Single plasmon-pole model of a homogeneous medium

1. Premises and conventions

SI units are used. An electron has mass m and charge −e. The symbol q denotes a nonzero wave vector and, in scalar expressions, its length.

P1. N nonrelativistic electrons move in a periodic box of volume V with a uniform neutralising background (jellium). Their density is n = N/V. The Hamiltonian is H = Σ_j p_j²/(2m) + W, where the Coulomb energy W depends on the positions and not on the momenta.

P2. The temperature is zero and the ground state |0⟩ is nondegenerate. It is therefore invariant under translations and, up to a sign, under inversion, and it has zero momentum. The excited states |s⟩ are chosen as eigenstates of total momentum and lie at energies ħω_s > 0 above it.

P3. A weak external field gives each electron the potential energy

U_ext(r,t) = U₀ exp(iq·r − izt) + complex conjugate, z = ω + iη, η > 0.

It vanishes for t → −∞, and the response is taken to first order in U₀. Real frequencies mean the limit η → 0⁺.

P4. At each q the inverse dielectric function is modelled by one pair of poles, at z = ±ω_q. The model is required to keep the high-frequency coefficient and the static value of the medium's inverse dielectric function.

P5. Where an explicit static value is needed, it is taken from Thomas–Fermi theory. For a slowly varying potential, q ≪ k_F with k_F the Fermi wave number, each region is treated as a uniform ideal Fermi gas in the local mean electrostatic potential.

The Coulomb interaction in Fourier space and the plasma frequency are

v(q) = e²/(ε₀q²), ω_p² = ne²/(ε₀m).

Let δn be the amplitude of the induced number density that goes with exp(iq·r − izt), and define the density response by δn = χ(q,z)U₀. By Poisson's equation δn adds v(q)δn to the potential energy, so the total amplitude is U_tot = U₀ + v(q)δn. The inverse dielectric function is the ratio U_tot/U₀:

1/ε(q,z) = 1 + v(q)χ(q,z). (1)

2. The response as a sum over poles

Introduce ρ = Σ_j exp(−iq·r_j), so that the density component of wave vector q is ⟨ρ⟩/V. The perturbation is U₀ρ† exp(−izt) plus its Hermitian conjugate. Define the matrix elements

M_s = ⟨s|ρ†|0⟩, M′_s = ⟨s|ρ|0⟩.

Write the perturbed state as |0⟩ + Σ_s a_s(t)|s⟩, with the phase of the ground state removed. To first order the Schrödinger equation reads

iħ da_s/dt = ħω_s a_s + U₀M_s exp(−izt) + U₀*M′_s exp(iz*t).

The solution that vanishes for t → −∞ is

a_s = U₀M_s exp(−izt)/[ħ(z − ω_s)] − U₀*M′_s exp(iz*t)/[ħ(z* + ω_s)]. (2)

The induced change of ⟨ρ⟩ is Σ_s (a_s M_s* + a_s* M′_s). The operator ρ† adds momentum ħq and ρ removes it, so no state has both M_s and M′_s different from zero, and the cross terms drop out. What remains is

χ(q,z) = (1/ħV) Σ_s [ |M_s|²/(z − ω_s) − |M′_s|²/(z + ω_s) ].

Inversion maps each state of momentum ħq onto one of momentum −ħq with the same energy. By P2, |M′_s|² may therefore be replaced by |M_s|² under the sum. Combining the two fractions gives

χ(q,z) = (1/ħV) Σ_s 2ω_s|M_s|²/(z² − ω_s²). (3)

3. The f-sum rule

We evaluate the double commutator [ρ,[H,ρ†]] in two ways.

First, as an operator. W commutes with ρ† because both are functions of the positions, and operators of different electrons commute. It is thus enough to treat the kinetic energy of one electron. From p exp(iq·r) = exp(iq·r)(p + ħq) follows

[p²/(2m), exp(iq·r)] = exp(iq·r) A(p), A(p) = ħq·p/m + ħ²q²/(2m).

The second commutator is

[exp(−iq·r), exp(iq·r)A(p)] = A(p) − A(p − ħq) = ħ²q²/m.

Summing over the electrons gives

[ρ,[H,ρ†]] = Nħ²q²/m. (4)

Second, in the ground state. Expand the double commutator as ρHρ† − ρρ†H − Hρ†ρ + ρ†Hρ and insert the complete set of eigenstates:

⟨0|[ρ,[H,ρ†]]|0⟩ = Σ_s ħω_s(|M_s|² + |M′_s|²) = 2 Σ_s ħω_s|M_s|².

The last step uses inversion again. Comparison with (4) yields the f-sum rule for the oscillator strengths f_s:

f_s = 2mω_s|M_s|²/(Nħq²) ≥ 0, Σ_s f_s = 1. (5)

In (3) we may now write 2ω_s|M_s|²/ħ = f_s Nq²/m. Since v(q)nq²/m = ω_p², equation (1) becomes

1/ε(q,z) = 1 + ω_p² Σ_s f_s/(z² − ω_s²). (6)

Two properties of (6) are needed. On the imaginary axis, z = iu with u real,

z²[1/ε(q,z) − 1] = ω_p² Σ_s f_s u²/(u² + ω_s²).

Each term of the sum lies between 0 and f_s and tends to f_s as u → ∞. By dominated convergence and (5),

z²[1/ε(q,z) − 1] → ω_p² for z = iu, u → ∞. (7)

At z = 0, equation (6) gives

1 − 1/ε(q,0) = ω_p² Σ_s f_s/ω_s² > 0. (8)

4. The single-pole form and its two parameters

Equation (6) is even in z and tends to 1 at large imaginary frequency. A rational function with these properties and one pair of simple poles has the form

1/ε_pp(q,z) = 1 + Ω²/(z² − ω_q²), (9)

where the subscript pp marks the plasmon-pole model. The two conditions of P4 fix Ω and ω_q.

High-frequency condition. For (9), z²[1/ε_pp − 1] tends to Ω². Comparison with (7), which expresses the f-sum rule, gives Ω² = ω_p². With Ω taken positive,

Ω = ω_p at every q. (10)

Static condition. Setting z = 0 in (9) and using (10) gives

1/ε(q,0) = 1 − ω_p²/ω_q².

Solving for the pole frequency,

ω_q² = ω_p²/[1 − 1/ε(q,0)]. (11)

By (8) the denominator is positive, so ω_q is real, and we take it positive. Inserting (8) in (11) shows what this frequency means:

1/ω_q² = Σ_s f_s/ω_s². (12)

Thus 1/ω_q² is the mean of 1/ω_s² over the excitation spectrum, weighted by oscillator strength. If a single frequency carries all the strength, ω_q equals that frequency and (9) coincides with (6). Otherwise ω_q represents the whole spectrum through the mean (12).

5. The model on the real and imaginary axes

Partial fractions turn (9) into

1/ε_pp(q,z) = 1 + R_q [ 1/(z − ω_q) − 1/(z + ω_q) ], R_q = ω_p²/(2ω_q). (13)

Both poles lie on the real axis, so the model is analytic in the upper half plane, as (6) is. The Sokhotski–Plemelj formula, Im 1/(x + iη) → −πδ(x), gives the loss function

L(q,ω) = −Im 1/ε_pp(q,ω) = πR_q [ δ(ω − ω_q) − δ(ω + ω_q) ].

Integration over ω from 0 to ∞ gives its two moments:

∫ ω L dω = πR_q ω_q = πω_p²/2,

(2/π) ∫ (L/ω) dω = 2R_q/ω_q = 1 − 1/ε(q,0).

These are the two conditions of P4 in integral form. On the imaginary axis the same function is real:

1/ε_pp(q,iu) = 1 − ω_p²/(u² + ω_q²). (14)

It rises monotonically from 1/ε(q,0) at u = 0 towards 1 as u → ∞. The continuation from imaginary to real frequency is the substitution u² → −(ω + iη)².

6. Thomas–Fermi screening

Counting two spin states for each wave vector inside the Fermi sphere gives n = k_F³/(3π²). The Fermi velocity and energy are

v_F = ħk_F/m, E_F = mv_F²/2 = ħ²(3π²n)^(2/3)/(2m).

Because E_F is proportional to n^(2/3), its derivative is dE_F/dn = 2E_F/(3n).

By P5, static equilibrium requires the local Fermi energy plus the total potential energy to be the same everywhere. The component of this sum at wave vector q must vanish, so to first order

(2E_F/(3n)) δn + U_tot = 0, that is, δn = −(3n/(2E_F)) U_tot.

Inserting this in U₀ = U_tot − v(q)δn and dividing by U_tot gives

ε(q,0) = 1 + k_TF²/q², k_TF² = 3ne²/(2ε₀E_F) = 3ω_p²/v_F². (15)

The last equality uses E_F = mv_F²/2 and the definition of ω_p. From (15),

1 − 1/ε(q,0) = k_TF²/(q² + k_TF²).

Equation (11) then gives ω_q² = ω_p²(1 + q²/k_TF²). Since ω_p²/k_TF² = v_F²/3,

ω_q² = ω_p² + v_F²q²/3. (16)

The complete model is therefore

1/ε_pp(q,z) = 1 + ω_p²/(z² − ω_p² − v_F²q²/3), (17)

and its reciprocal is

ε_pp(q,z) = 1 − ω_p²/(z² − v_F²q²/3).

This vanishes at z = ±ω_q. There the relation U₀ = ε_pp U_tot allows a finite total potential without an external one, so the pole is a free longitudinal oscillation of the model, its plasmon. For q → 0 its frequency tends to ω_p.

Equations (10) to (14) rest on P1 to P4 and hold at each nonzero q. Equations (15) to (17) rest on P5 as well, with its condition q ≪ k_F.

7. Numerical illustration: sodium as jellium

Sodium is represented by jellium with the free-electron mass and the given density parameter r_s = 3.93. The parameter is defined by 1/n = (4π/3)(r_s a₀)³, with a₀ the Bohr radius. All values below belong to this model.

n = 3/[4π(r_s a₀)³] = 2.65 × 10²² cm⁻³
k_F = (3π²n)^(1/3) = 9.23 nm⁻¹
v_F = ħk_F/m = 1.07 × 10⁶ m/s
E_F = mv_F²/2 = 3.24 eV
ħΩ = ħω_p = 6.050 eV
k_TF = 14.9 nm⁻¹, from (15)

With ħv_F k_F = 2E_F, equation (16) takes the form

(ħω_q)² = (ħω_p)² + (4/3)E_F²(q/k_F)² = 36.60 eV² + 14.04 eV² × (q/k_F)².

Take q = 0.2 k_F = 1.85 nm⁻¹. Equation (15) gives

ε(q,0) = 66.18, 1/ε(q,0) = 0.01511.

The static condition (11) then places the pole at

ħω_q = ħω_p/√(1 − 1/ε(q,0)) = 6.096 eV,

and the dispersion (16) gives the same value, 6.096 eV. The pole lies 46.2 meV above ħω_p. By (13) its residue, in energy units, is ħR_q = 3.002 eV. At this wave number the model is

1/ε_pp(q,z) = 1 + 36.60 eV²/[(ħz)² − 37.16 eV²].

The pole energy ħω_q from (16) is plotted against q/k_F at fixed r_s = 3.93, for the small wave numbers to which P5 restricts it. It starts from ħω_p = 6.050 eV at q → 0 and rises almost quadratically in q. At the marked wave number of the example, q = 0.2 k_F, it lies only 46.2 meV above ħω_p.

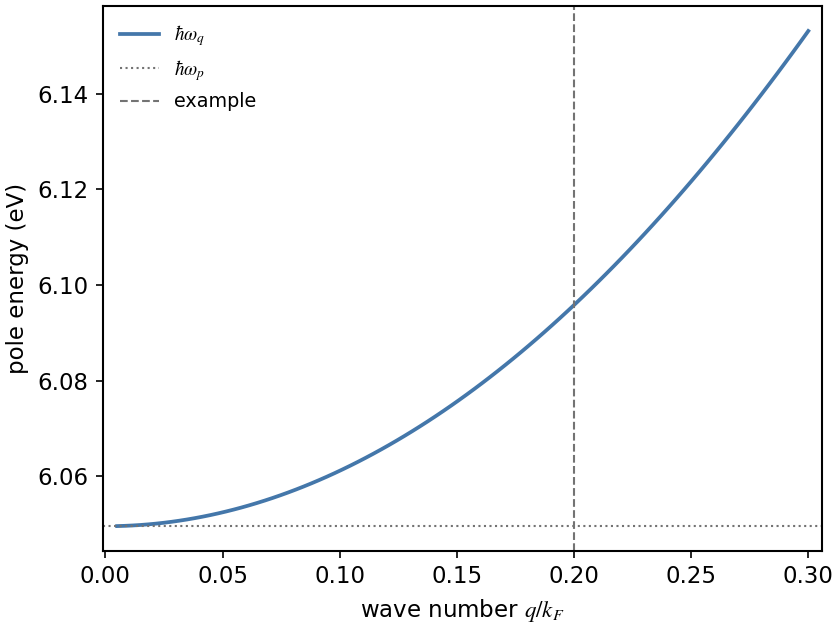

